# Two estimates for the lower ³T₁ level of an octahedral d⁸ ion

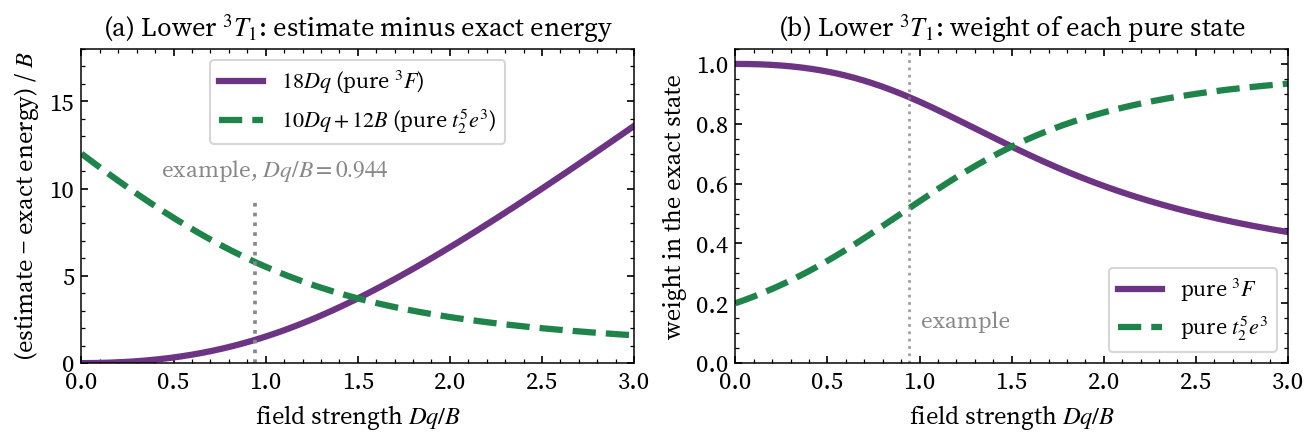

The exact energy, measured from ³A₂, comes from a model with only an octahedral field (orbital gap $10Dq$) and repulsion within the d shell (Racah parameter $B$). Spin-orbit coupling is left out.

**1. Where the curves in (b) cross, both weights are about 0.72. How can they add up to more than 1?**

The two pure states are not orthogonal, so they are not alternatives that share out a total of 1. Their squared overlap is the left end of the green curve: at zero field the exact state is pure $^3F$, and its $t_2^5e^3$ weight is 0.20.

**2. Could you have predicted the height of that crossing from the 0.20 alone?**

Yes. Both pure states lie in the same two-dimensional space, and the exact state lies between them. Equal weights make it their bisector, so each weight is $(1+\sqrt{0.20})/2=0.72$.

**3. Why do the curves in (a) cross at the same field, and what does this panel reveal about the upper ³T₁ level?**

Each estimate is the mean energy of a pure state. If that state has weight $w$ in the lower level, it has $1-w$ in the upper one, so its error is $(1-w)R$, where $R$ is the separation of the two levels. Equal errors therefore mean equal weights. At the crossing, $R\approx3.7B/(1-0.72)\approx13B$, although the upper level is not drawn.

**4. Green passes one half near $Dq/B=0.9$, purple near 2.5. Does either point mark the closest approach of the two levels?**

Only the green one. The errors there are about $6B$ and $10B$, so $R\approx12B$ and $20B$. At half weight, $R$ is twice the coupling between the basis states. Repulsion couples the configurations $t_2^5e^3$ and $t_2^4e^4$ by a constant $6B$, so equal mixing gives the minimum separation. The field couples $^3F$ to $^3P$ by $4Dq$, which keeps growing; equal mixing of these terms therefore doesn't locate a minimum.